# Intermixing bound on equivalent oxide thickness

## Statement

Two insulating layers have thicknesses $t_1, t_2>0$ and static relative permittivities $\varepsilon_1,\varepsilon_2>1$. Their equivalent oxide thickness (EOT) is the thickness of a layer of reference permittivity $\varepsilon_\mathrm{ref}$ with the same capacitance per area. For the separate layers in series it is

$$d_\mathrm{s}=\varepsilon_\mathrm{ref}\left(\frac{t_1}{\varepsilon_1}+\frac{t_2}{\varepsilon_2}\right).$$

The premises are:

- Each layer, and the mixture, is uniform and isotropic and obeys the Clausius-Mossotti relation.
- No mobile charge inside the stack responds to the applied voltage.
- Mixing conserves the area, the total volume and the total dipole polarisability, which includes electronic and ionic parts.

Define for each layer $y_i=(\varepsilon_i-1)/(\varepsilon_i+2)$, and for the whole stack

$$T=t_1+t_2,\qquad L=y_1t_1+y_2t_2 .$$

The length $L$ is proportional to the total polarisability per area. The mixture then has

$$\varepsilon_\mathrm{m}=\frac{T+2L}{T-L},\qquad d_\mathrm{m}=\varepsilon_\mathrm{ref}\,\frac{T(T-L)}{T+2L},$$

and mixing lowers the EOT by the gain

$$G=d_\mathrm{s}-d_\mathrm{m}=\frac{2\,\varepsilon_\mathrm{ref}\,t_1t_2(\varepsilon_1-\varepsilon_2)^2}{\varepsilon_1\varepsilon_2\left[\varepsilon_1(\varepsilon_2+2)\,t_1+\varepsilon_2(\varepsilon_1+2)\,t_2\right]}\;\ge 0 .$$

Hence $d_\mathrm{m}\le d_\mathrm{s}$, with equality if and only if $\varepsilon_1=\varepsilon_2$.

**Corollary.** Let the final layer be uniform and obey the Clausius-Mossotti relation at unchanged area. If its EOT exceeds $d_\mathrm{s}$, then its thickness is larger than $T$, or its polarisability length is smaller than $L$, or both. Added material and expansion belong to the first case, lost polarisability to the second.

## Question of response

A model stack consists of 2 nm Al₂O₃ on 0.7 nm SiO₂. The assumed permittivities are $\varepsilon_1=$ 9 for the Al₂O₃ layer and $\varepsilon_2=$ 3.9 for the SiO₂ interlayer. The reference is set to $\varepsilon_\mathrm{ref}=$ 3.9, also an assumed value, and stays fixed throughout. All results below belong to this model.

One condition at a time is changed. How do the gain $G$ and the EOT of the mixture respond?

1. The interlayer thickness is doubled to 1.4 nm.
2. The Al₂O₃ thickness is halved to 1 nm.
3. The permittivity $\varepsilon_1$ is raised to an assumed 12.
4. The permittivity $\varepsilon_2$ is raised to an assumed 6.
5. The original stack expands by 3 % in thickness on mixing, at conserved polarisability.
6. The original stack loses 3 % of its polarisability on mixing, at conserved volume.

## Prediction by reasoning

**Changes 1 and 2: thicknesses.** Dividing numerator and denominator of $G$ by $t_1t_2$ gives

$$G=\frac{K}{p+q},\qquad p=\frac{\varepsilon_1(\varepsilon_2+2)}{t_2},\quad q=\frac{\varepsilon_2(\varepsilon_1+2)}{t_1},\quad K=\frac{2\varepsilon_\mathrm{ref}(\varepsilon_1-\varepsilon_2)^2}{\varepsilon_1\varepsilon_2}.$$

Here $p=$ 75.9 nm⁻¹ and $q=$ 21.4 nm⁻¹, so $p>2q$. The thin interlayer sets the larger term.

Doubling $t_2$ halves $p$. The gain is multiplied by $(p+q)/(p/2+q)$, which lies below 2 because $q>0$, and above $3/2$ because $p>2q$. The gain therefore rises. The separate EOT rises too, by 0.700 nm. Since the gain grows by less than its original value $G_0$, the EOT of the mixture must rise by more than 0.641 nm.

Halving $t_1$ doubles $q$. The gain is multiplied by $(p+q)/(p+2q)$, which lies between $3/4$ and 1, again because $p>2q$. The gain falls by less than a quarter. The separate EOT falls by 0.433 nm, and the EOT of the mixture falls by slightly less, the difference being smaller than $G_0/4$.

**Change 3: permittivity of the Al₂O₃ layer.** Dividing numerator and denominator by $\varepsilon_1^2$ gives

$$G=\frac{2\varepsilon_\mathrm{ref}t_1t_2\,(1-\varepsilon_2/\varepsilon_1)^2}{\varepsilon_2\left[(\varepsilon_2+2)t_1+\varepsilon_2t_2(1+2/\varepsilon_1)\right]} .$$

For $\varepsilon_1>\varepsilon_2$, raising $\varepsilon_1$ enlarges the numerator and reduces the denominator. The gain rises by a factor larger than the ratio of the squared brackets, 1.42. The separate EOT falls, and with the larger gain the EOT of the mixture falls by more.

**Change 4: permittivity of the interlayer.** Raising $\varepsilon_2$ towards $\varepsilon_1$ reduces the contrast $(\varepsilon_1-\varepsilon_2)^2$ and enlarges every factor of the denominator that contains $\varepsilon_2$. Keeping the contrast and the factor $1/\varepsilon_2$, and leaving out the growth of the square bracket, bounds the ratio of new to old gain from above by 0.225. The separate EOT falls, and the EOT of the mixture falls by less because part of the gain is lost.

**Changes 5 and 6: broken conservation.** With $y=L/T$, the relative responses of $d_\mathrm{m}$ are

$$S_T=\frac{\partial\ln d_\mathrm{m}}{\partial\ln T}=\frac{1+4y-2y^2}{(1+2y)(1-y)},\qquad S_L=\frac{\partial\ln d_\mathrm{m}}{\partial\ln L}=-\frac{3y}{(1+2y)(1-y)},$$

and they satisfy $S_T+S_L=1$. Expansion raises the EOT twice over: the layer is thicker and its dipoles are diluted. Loss of polarisability raises it through the permittivity alone. To first order, equal relative changes therefore act more strongly through thickness.

For the model stack $S_T=$ 3.57 and $S_L=$ −2.57. The first-order predictions are a rise of 10.7 % for change 5 and of 7.70 % for change 6, each relative to the ideal mixture. The ideal gain is 3.94 % of $d_\mathrm{m}$. Both predicted rises exceed it, so in both cases the final EOT should lie above that of the separate layers.

## Prediction by calculation

For the original stack, $y_1=$ 0.7273 and $y_2=$ 0.4915, so $L=$ 1.799 nm and $T=$ 2.70 nm. The mixture has $\varepsilon_\mathrm{m}=$ 6.99. The first four changes use the same formulas with one entry replaced.

| Stack | $d_\mathrm{s}$ (nm) | $d_\mathrm{m}$ (nm) | $G$ (nm) | $G/G_0$ |
|---|---|---|---|---|
| Original | 1.5667 | 1.5073 | 0.0594 | 1 |
| 1. $t_2$ doubled | 2.2667 | 2.1693 | 0.0973 | 1.64 |
| 2. $t_1$ halved | 1.1333 | 1.0847 | 0.0487 | 0.819 |
| 3. $\varepsilon_1$ raised | 1.3500 | 1.2649 | 0.0851 | 1.43 |
| 4. $\varepsilon_2$ raised | 1.3217 | 1.3121 | 0.0096 | 0.161 |

Each ratio lies within the bounds found by reasoning. Change 1 also separates two quantities: the gain from mixing increases, while the EOT of the mixture increases as well, because more interlayer material is present.

For changes 5 and 6, the altered $T$ or $L$ enters the full expression for $d_\mathrm{m}$.

| Change on mixing | Final EOT (nm) | Rise over ideal mixture (%) | Shift from separate layers (nm) |
|---|---|---|---|
| 5. Expansion | 1.6705 | 10.8 | 0.1038 |
| 6. Lost polarisability | 1.6253 | 7.83 | 0.0587 |

Both shifts are positive, as predicted. The change of sign occurs at a threshold. With $\rho=d_\mathrm{s}/(\varepsilon_\mathrm{ref}T)$, the final EOT equals $d_\mathrm{s}$ when the thickness has grown by the fraction

$$x_T=\frac{y+\rho+\sqrt{(y+\rho)^2+8y\rho}}{2}-1,$$

or when the polarisability has fallen by the fraction

$$x_L=1-\frac{1-\rho}{y(1+2\rho)} .$$

For the model stack these thresholds are $x_T=$ 1.10 % and $x_L=$ 1.52 %.

The plot below shows the final EOT against the fractional expansion at conserved polarisability, and against the fractional loss of polarisability at conserved volume, for the original stack with $t_1=$ 2 nm, $t_2=$ 0.7 nm, $\varepsilon_1=$ 9, $\varepsilon_2=$ 3.9 and $\varepsilon_\mathrm{ref}=$ 3.9. Both curves start at the ideal mixture and cross the EOT of the separate layers at their thresholds. The expansion curve is steeper and crosses first.

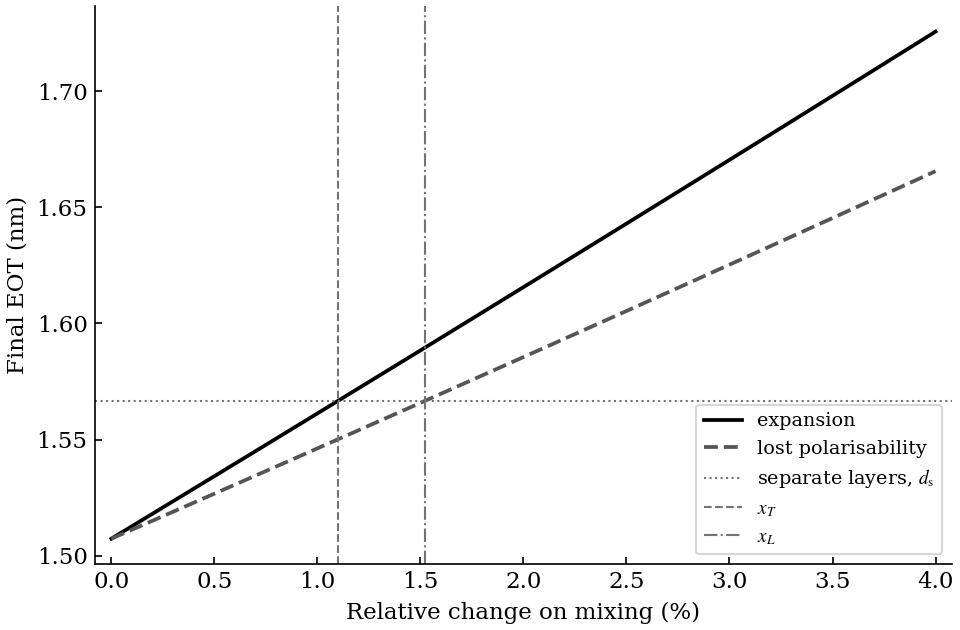

## Proof

**Permittivity of the mixture.** Let $F$ be the macroscopic field, $P$ the polarisation and $N\alpha$ the polarisability per volume, summed over species, with the dipole moment equal to $\alpha$ times the local field. In SI units the Lorentz local field is $F+P/(3\varepsilon_0)$. With $y=N\alpha/(3\varepsilon_0)$,

$$P=3\varepsilon_0y\left(F+\frac{P}{3\varepsilon_0}\right)\quad\Rightarrow\quad P=\frac{3\varepsilon_0y}{1-y}F .$$

Since $P=\varepsilon_0(\varepsilon-1)F$,

$$\varepsilon=\frac{1+2y}{1-y},\qquad y=\frac{\varepsilon-1}{\varepsilon+2}.$$

The polarisability per area of a layer is $3\varepsilon_0y_it_i$. Conservation of the total, at conserved area and volume, gives $y=L/T$ for the mixture. Substitution yields the stated $\varepsilon_\mathrm{m}$, and $d_\mathrm{m}=\varepsilon_\mathrm{ref}T/\varepsilon_\mathrm{m}$.

**Gain.** Put $w=1+2y=3\varepsilon/(\varepsilon+2)$. Then

$$\frac1\varepsilon=\frac{1-y}{1+2y}=-\frac12+\frac{3}{2w}.$$

The mixture has $w=(t_1w_1+t_2w_2)/T$. The constants $-1/2$ cancel in the difference, which leaves

$$\frac{G}{\varepsilon_\mathrm{ref}}=\frac32\left[\frac{t_1}{w_1}+\frac{t_2}{w_2}-\frac{T^2}{t_1w_1+t_2w_2}\right]=\frac32\,\frac{t_1t_2(w_1-w_2)^2}{w_1w_2(t_1w_1+t_2w_2)} .$$

Inserting $w_i=3\varepsilon_i/(\varepsilon_i+2)$, for which

$$w_1-w_2=\frac{6(\varepsilon_1-\varepsilon_2)}{(\varepsilon_1+2)(\varepsilon_2+2)},$$

gives the stated gain. All its factors are positive except the square, which vanishes if and only if $\varepsilon_1=\varepsilon_2$. This proves the bound and its equality condition.

**Corollary and responses.** For $0<L<T$, differentiation gives

$$\frac{\partial d_\mathrm{m}}{\partial T}=\varepsilon_\mathrm{ref}\frac{T^2+4TL-2L^2}{(T+2L)^2},\qquad \frac{\partial d_\mathrm{m}}{\partial L}=-\frac{3\varepsilon_\mathrm{ref}T^2}{(T+2L)^2}.$$

The first is positive because $4TL>4L^2$; the second is negative. A final layer with thickness at most $T$ and polarisability length at least $L$ therefore has an EOT no larger than $d_\mathrm{m}$, and so no larger than $d_\mathrm{s}$. The contrapositive is the corollary. Multiplying the derivatives by $T/d_\mathrm{m}$ and $L/d_\mathrm{m}$ gives $S_T$ and $S_L$.

**Thresholds.** Let the thickness become $XT$ at fixed $L$. Equality of the final EOT with $d_\mathrm{s}$ requires

$$\frac{X(X-y)}{X+2y}=\rho\quad\Rightarrow\quad X^2-(y+\rho)X-2y\rho=0 .$$

The product of the roots is negative, so the positive root is the physical one, and $x_T=X-1$. At fixed thickness, let $y$ become $y'$. Then $(1-y')/(1+2y')=\rho$ gives $y'=(1-\rho)/(1+2\rho)$, and $x_L=1-y'/y$.